# Ductile core of a ground wafer: radius and feed limit

A cup wheel thins a wafer that turns about its own axis. The rim of the wheel passes over the wafer axis, and the cutting depth of its grits depends on the distance from that axis. The problems below derive this depth, the radius within which it stays under a ductile threshold, and the feed at which the ductile region covers the whole wafer.

## Model and conventions

- The rim is a circle of radius $R$ and passes through the wafer centre $O$. The wheel and wafer axes are taken as parallel in all length calculations.
- Contact lies on one arc of the rim, running from $O$ to the wafer edge at radius $a$, with $a\le\sqrt2\,R$.
- The rim has width $W$. All grits across this width at one position along the arc are assigned the same wafer radius $r$.
- $C$ is the number of active grits per unit area of the rim face. At a given $r$ they all cut to the same depth $d(r)$.
- Each grit cuts a symmetric triangular groove with its apex pointing down. The angle $\alpha$ is measured from the groove's centre line to one flank, so it is half the included angle.
- Grooves don't overlap, and the full groove cross-section is removed.
- Grits move relative to the wafer at the rim speed $v_s$.
- The feed $f$ is the speed at which wheel and wafer approach each other along the axis. Grinding is steady: every point of the wafer surface recedes at $f$.
- A cut is ductile when $d<d_c$, where $d_c$ is a fixed threshold depth.

## Problem 1: From the rim to the wafer radius

Let $Q$ be the wheel centre and $P$ a contact point on the rim. The angle $\varphi$ between $QO$ and $QP$ fixes the position of $P$. Find the wafer radius $r$ of the point $P$, and find how much radius $dr$ is covered by an arc element $ds$.

### Solution

The triangle $OQP$ has two sides of length $R$ that enclose the angle $\varphi$. Its third side is the wafer radius of $P$:

$$r=2R\sin\frac{\varphi}{2}. \tag{1}$$

The arc length from $O$ is $s=R\varphi$, so $ds=R\,d\varphi$. Differentiating (1) gives $dr=R\cos(\varphi/2)\,d\varphi$, and therefore

$$\frac{dr}{ds}=\cos\frac{\varphi}{2}=\sqrt{1-\frac{r^2}{4R^2}}. \tag{2}$$

The positive root applies because $0\le\varphi<\pi$ on the contact arc. At $O$ the rim runs radially and $dr=ds$. Farther out it crosses the radius obliquely, so an annulus of given width $dr$ meets a longer piece of rim.

## Problem 2: Cutting depth from a volume balance

Equate the volume that an annulus of the wafer loses per unit time to the volume that the grits above it remove. Solve for $d(r)$.

### Solution

**Volume lost by the wafer.** The annulus between $r$ and $r+dr$ has area $2\pi r\,dr$ and recedes at speed $f$. It loses the volume $2\pi r f\,dr$ per unit time.

**Volume removed by one grit.** At height $z$ above its apex the groove is $2z\tan\alpha$ wide. Its cross-section is

$$\int_0^{d}2z\tan\alpha\,dz=d^2\tan\alpha .$$

A grit moving at $v_s$ removes $v_s d^2\tan\alpha$ per unit time.

**Volume removed by all grits.** The piece of rim above the annulus has area $W\,ds$ and carries $CW\,ds$ active grits. The balance reads

$$CW\,v_s\,d^2\tan\alpha\;ds=2\pi r f\,dr .$$

Dividing by $ds$ and inserting (2) gives

$$d^2(r)=\frac{2\pi f}{CWv_s\tan\alpha}\;r\sqrt{1-\frac{r^2}{4R^2}}. \tag{3}$$

The depth is zero at the wafer axis, where the annulus area per unit of radius vanishes. At fixed $r$ the depth grows as the square root of the feed: reducing $f$ to one quarter halves every cutting depth.

## Problem 3: Check of the total removal

Show that the depth profile (3), summed over the contact arc, removes exactly the volume that a wafer of radius $a$ loses per unit time.

### Solution

Equation (1) turns the geometric factor in (3) into a simple function of the angle:

$$r\sqrt{1-\frac{r^2}{4R^2}}=2R\sin\frac{\varphi}{2}\cos\frac{\varphi}{2}=R\sin\varphi. \tag{4}$$

Let $\varphi_a$ be the angle at the wafer edge, so that $a=2R\sin(\varphi_a/2)$. The removal rate of all grits on the arc is

$$\int_0^{\varphi_a}CWv_s\tan\alpha\;d^2\,R\,d\varphi
=2\pi fR^2\int_0^{\varphi_a}\sin\varphi\,d\varphi
=2\pi fR^2(1-\cos\varphi_a).$$

With $1-\cos\varphi_a=2\sin^2(\varphi_a/2)=a^2/(2R^2)$ this becomes $\pi a^2 f$. That is the wafer area times the feed, as required.

The check also fixes the role of the single contact arc. If the rim cut equally on both sides of $O$, twice as many grits would share the same volume, and $d^2$ would be half the value in (3).

## Problem 4: Where the cut is deepest

Find the range of $r$ over which $d$ increases, and the largest depth that profile (3) can reach.

### Solution

By (4), $d^2$ is proportional to $\sin\varphi$. The sine rises from zero at $\varphi=0$ to one at $\varphi=\pi/2$. Equation (1) places this maximum at

$$r=2R\sin\frac{\pi}{4}=\sqrt2\,R .$$

The depth therefore increases strictly with $r$ for $0\le r\le\sqrt2\,R$. The factor (4) equals $R$ at the upper end, which gives

$$d_{\max}^2=\frac{2\pi fR}{CWv_s\tan\alpha}. \tag{5}$$

A wafer with $a\le\sqrt2\,R$ lies within the rising part of the profile, so its deepest cut is at its edge. If every cut at the edge is ductile, every cut on the wafer is ductile.

## Problem 5: Radius of the ductile core

Apply the threshold $d<d_c$ to profile (3) and solve for the radius $r_d$ that bounds the ductile region. State what happens when no boundary exists.

### Solution

Collect the process parameters in one length:

$$K=\frac{CWv_s\,d_c^2\tan\alpha}{2\pi f}. \tag{6}$$

With this definition, $d<d_c$ is equivalent to

$$r\sqrt{1-\frac{r^2}{4R^2}}<K. \tag{7}$$

**Case $K<R$.** The left side of (7) rises strictly from $0$ to $R$ as $r$ goes from $0$ to $\sqrt2\,R$. It passes the value $K$ once in this range. Squaring the equality gives a quadratic equation for $r^2$:

$$r^4-4R^2\left(r^2-K^2\right)=0,\qquad
r^2=2R^2\left[1\pm\sqrt{1-\frac{K^2}{R^2}}\right].$$

The plus sign gives $r>\sqrt2\,R$, outside the wafer. The minus sign gives the core radius:

$$\boxed{\,r_d^2=2R^2\left[1-\sqrt{1-\frac{K^2}{R^2}}\right]\,} \tag{8}$$

Cuts at $r<r_d$ are ductile. If $r_d<a$, the ring $r_d<r\le a$ is cut deeper than the threshold. If $r_d\ge a$, the ductile region covers all radii $r<a$.

**Case $K>R$.** The left side of (7) never exceeds $R$, so (7) holds everywhere. The whole wafer is ground in ductile mode and there is no boundary to compute. At $K=R$ the threshold is reached at $r=\sqrt2\,R$.

**Meaning of $K$.** For small $K/R$, expanding the root in (8) gives

$$r_d^2=K^2+\frac{K^4}{4R^2}+\dots$$

In the limit of a straight rim, $R\to\infty$, the core radius is $K$ itself. At finite $R$ the core is larger than $K$, because the oblique rim places more grits above each outer annulus.

## Problem 6: Feed limit and sensitivity

(a) Find the feed $f_a$ at which the core just reaches the wafer edge.
(b) Find the relative change of $r_d$ caused by a small relative change of $d_c$ or $f$, for $K<R$.

### Solution

**(a)** Set $r=a$ and $d=d_c$ in (3) and solve for the feed:

$$f_a=\frac{CWv_s\,d_c^2\tan\alpha}{2\pi a\sqrt{1-a^2/(4R^2)}}. \tag{9}$$

For $f<f_a$ the edge depth is below $d_c$. By Problem 4 the same then holds on the whole wafer. The limit grows with the square of the threshold depth and in proportion to the rim speed.

**(b)** On the boundary, $K^2=r_d^2-r_d^4/(4R^2)$. Taking differentials and dividing by twice $K^2$ gives

$$\frac{dK}{K}=\frac{1-r_d^2/(2R^2)}{1-r_d^2/(4R^2)}\,\frac{dr_d}{r_d}.$$

The inverse factor is the sensitivity

$$S=\frac{d\ln r_d}{d\ln K}=\frac{1-r_d^2/(4R^2)}{1-r_d^2/(2R^2)}. \tag{10}$$

Since $K\propto d_c^2/f$, it follows that

$$\frac{dr_d}{r_d}=S\left(2\,\frac{dd_c}{d_c}-\frac{df}{f}\right).$$

A relative error in the threshold counts twice as much as an equal relative error in the feed. The factor $S$ exceeds one and grows without bound as $r_d$ approaches $\sqrt2\,R$.

## Problem 7: A 100 mm germanium wafer at reduced feed

A germanium wafer of diameter 100 mm is ground with a wheel of rim radius 100 mm and rim width 3 mm at a rim speed of 25 m/s. The wafer turns at 2 revolutions per second. The feed starts at 0.3 µm/s and can be reduced to 0.2 µm/s or 0.12 µm/s.

The model uses three assumed parameters: an active grit density of 100 per mm², a groove half-angle of 60° and a ductile threshold of 60 nm. The wafer material enters through this threshold, so the results below belong to the model wafer.

Find the ductile core at each feed, the feed limit, and the time needed to remove 12 µm. Then check whether the wafer's own rotation can change the verdict at the lowest feed.

### Solution

**Core radius.** The wafer radius is $a=$ 50 mm, which is below $\sqrt2\,R=$ 141 mm. Equation (6) gives $K$, equation (8) gives $r_d$, and equation (3) at $r=a$ gives the edge depth. All three values of $K$ are below $R$, so (8) applies.

| Feed (µm/s) | $K$ (mm) | $r_d$ (mm) | Edge depth (nm) | Ductile region |
|---|---|---|---|---|
| 0.3 | 24.8 | 25.0 | 83.8 | 25.0 % of the area |
| 0.2 | 37.2 | 37.9 | 68.4 | 57.5 % of the area |
| 0.12 | 62.0 | 65.7 | 53.0 | whole wafer |

At the two higher feeds a ring outside the core is cut deeper than the threshold. At 0.12 µm/s the computed $r_d$ is larger than the wafer radius, so the whole wafer is ground in ductile mode.

At feeds of 0.3 and 0.2 µm/s the cutting depth crosses the threshold $d_c=$ 60 nm at $r=$ 25.0 mm and 37.9 mm, whereas at 0.12 µm/s it stays below the threshold out to the wafer edge. The figure shows profile (3) from the wafer axis to the edge for these three feeds, with $R=$ 100 mm, $W=$ 3 mm, $v_s=$ 25 m/s, $C=$ 100 per mm² and $\alpha=$ 60° held fixed.

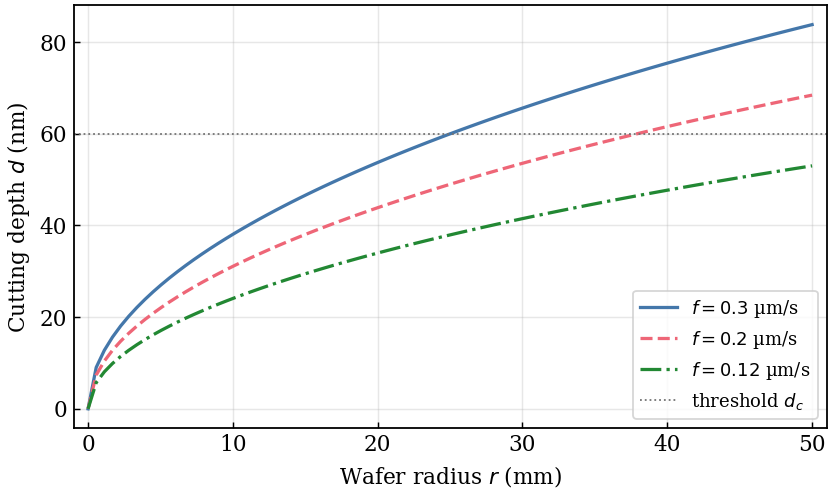

**Feed limit.** Equation (9) gives $f_a=$ 0.154 µm/s. The lowest feed lies below this limit and the other two lie above it.

**Dependence on the assumed threshold.** The edge depth in the table doesn't contain $d_c$. At 0.12 µm/s the wafer is therefore wholly ductile for every threshold above 53.0 nm, with the other parameters unchanged. At 0.3 µm/s equation (10) gives $S=$ 1.02, so a small relative rise of $d_c$ enlarges the core radius, to first order, by a relative amount 2.03 times as large.

**Grinding time.** Removing a layer of thickness $h$ takes $h/f$. For 12 µm this is 40 s at the starting feed and 100 s at the lowest feed. The shortest time at which the core still reaches the edge is $h/f_a=$ 78.1 s.

**Wafer rotation.** At $n$ revolutions per second the wafer edge moves at $2\pi na=$ 0.628 m/s, a fraction $u=$ 0.0251 of the rim speed. By the triangle inequality, the speed of a grit relative to the wafer is at least $(1-u)v_s$ at every radius. In the volume balance $d^2$ is inversely proportional to this speed, so the edge depth is at most

$$\frac{d(a)}{\sqrt{1-u}}=\text{53.7 nm}.$$

The same factor bounds the depth at every smaller radius. This bound is below the assumed threshold of 60 nm, so the model wafer remains wholly ductile at 0.12 µm/s when its rotation is included.